# Characteristic curve of a thin transparent positive resist

## Problem

A model EUV chemically amplified positive resist has thickness $d$ = 50 nm after its post-exposure bake. It is exposed over a large uniform area and developed for $t$ = 30 s. The film is treated as transparent, so every depth receives the same dose $E$. The dissolution rate $R$ depends on dose alone and follows

$$R(E)=R_1\left(\frac{E}{E_1}\right)^{g},$$

with an assumed exponent $g$ = 4. The exercise gives the rate $R_1$ = 0.2 nm/s at the dose $E_1$ = 10 mJ/cm².

Find:

1. the dose to clear $E_0$, the smallest dose that removes the whole film in the time $t$;
2. the thickness left at $E$ = 14 mJ/cm²;
3. the slope of the remaining thickness fraction at $E_0$, per unit $\ln E$ and per unit $\log_{10}E$;
4. the thickness left at a dose 2 % below $E_0$, from the full curve and from its tangent at $E_0$.

## Solution

**Remaining thickness.** The rate is the same at all depths and constant in time, so the surface recedes by $R(E)\,t$ until the film is gone. The remaining thickness is

$$h(E)=d-R_1t\left(\frac{E}{E_1}\right)^{g}\quad (E\le E_0),\qquad h(E)=0\quad (E>E_0).$$

**1. Dose to clear.** Setting $R(E_0)\,t=d$ gives

$$E_0=E_1\left(\frac{d}{R_1t}\right)^{1/g}.$$

The product $R_1t$ is 6 nm, so $d/(R_1t)$ = 8.33, a pure number. Its power $1/g$ multiplies $E_1$ and gives $E_0$ = **17.0 mJ/cm²**.

**2. Thickness left.** Since $R_1t/E_1^{\,g}=d/E_0^{\,g}$, the characteristic curve becomes

$$\frac{h}{d}=1-\left(\frac{E}{E_0}\right)^{g}\qquad (0<E\le E_0).$$

The dose 14 mJ/cm² lies below $E_0$. The remaining fraction is 0.539, and multiplying by $d$ gives $h$ = **27.0 nm**.

**3. Slope at the dose to clear.** With $u=\ln(E/E_0)$ the curve is $h/d=1-e^{gu}$, so

$$\frac{d(h/d)}{d\ln E}=-g\left(\frac{E}{E_0}\right)^{g}\;\longrightarrow\;-g\qquad (E\to E_0\text{ from below}).$$

Because $\ln E=\ln 10\,\log_{10}E$, the slope per unit $\log_{10}E$ is $-g\ln 10$. The values are **−4** per unit $\ln E$ and **−9.21** per unit $\log_{10}E$, that is, per decade of dose. Both are slopes from below: above $E_0$ the thickness stays at zero and so does the slope. If contrast $\gamma$ is defined as minus the slope per decade at $E_0$, taken from below, then $\gamma=g\ln 10$.

**4. Small underdose.** Let $E=(1-\delta)E_0$, with $\delta$ = 2 %. The full curve gives

$$h=d\left[1-(1-\delta)^g\right],$$

which is **3.88 nm**. The tangent in $\ln E$ gives

$$h_{\tan}=-g\,d\,\ln(1-\delta),$$

which is **4.04 nm**. The tangent value is the larger one: $e^{y}\ge 1+y$ with $y=g\ln(1-\delta)$ implies $1-e^{y}\le -y$.

How far below the dose to clear does the tangent remain a good guide to the thickness left? The remaining fraction $h/d$ is plotted against $u=\ln(E/E_0)$ for $g$ = 4, together with the tangent at $E_0$ taken from below. The two lines nearly coincide just below $E_0$ and then separate: at $u=-1/g$ the tangent already gives the full film thickness, while the full curve gives a fraction of only 0.632.

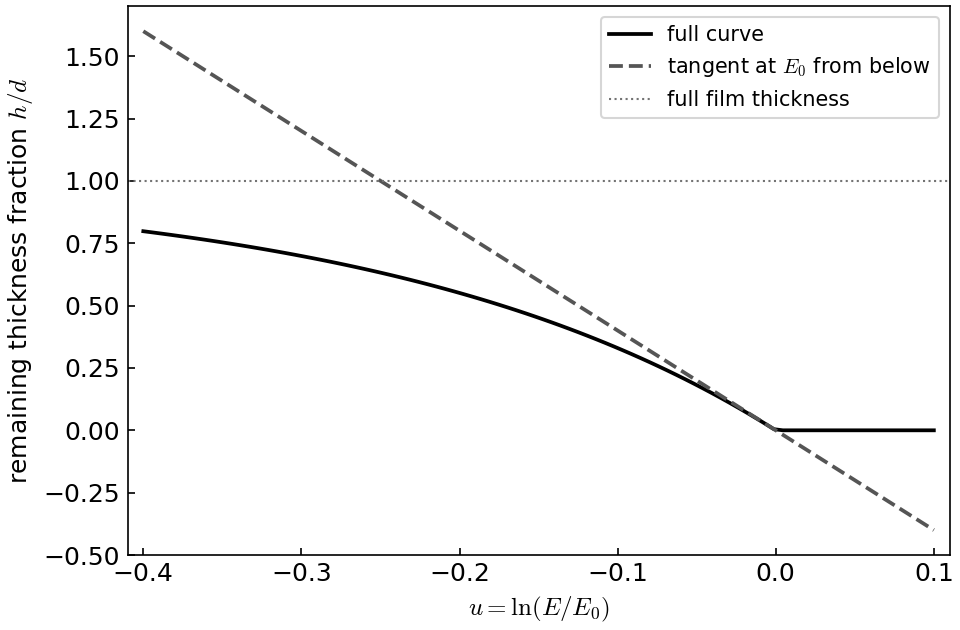

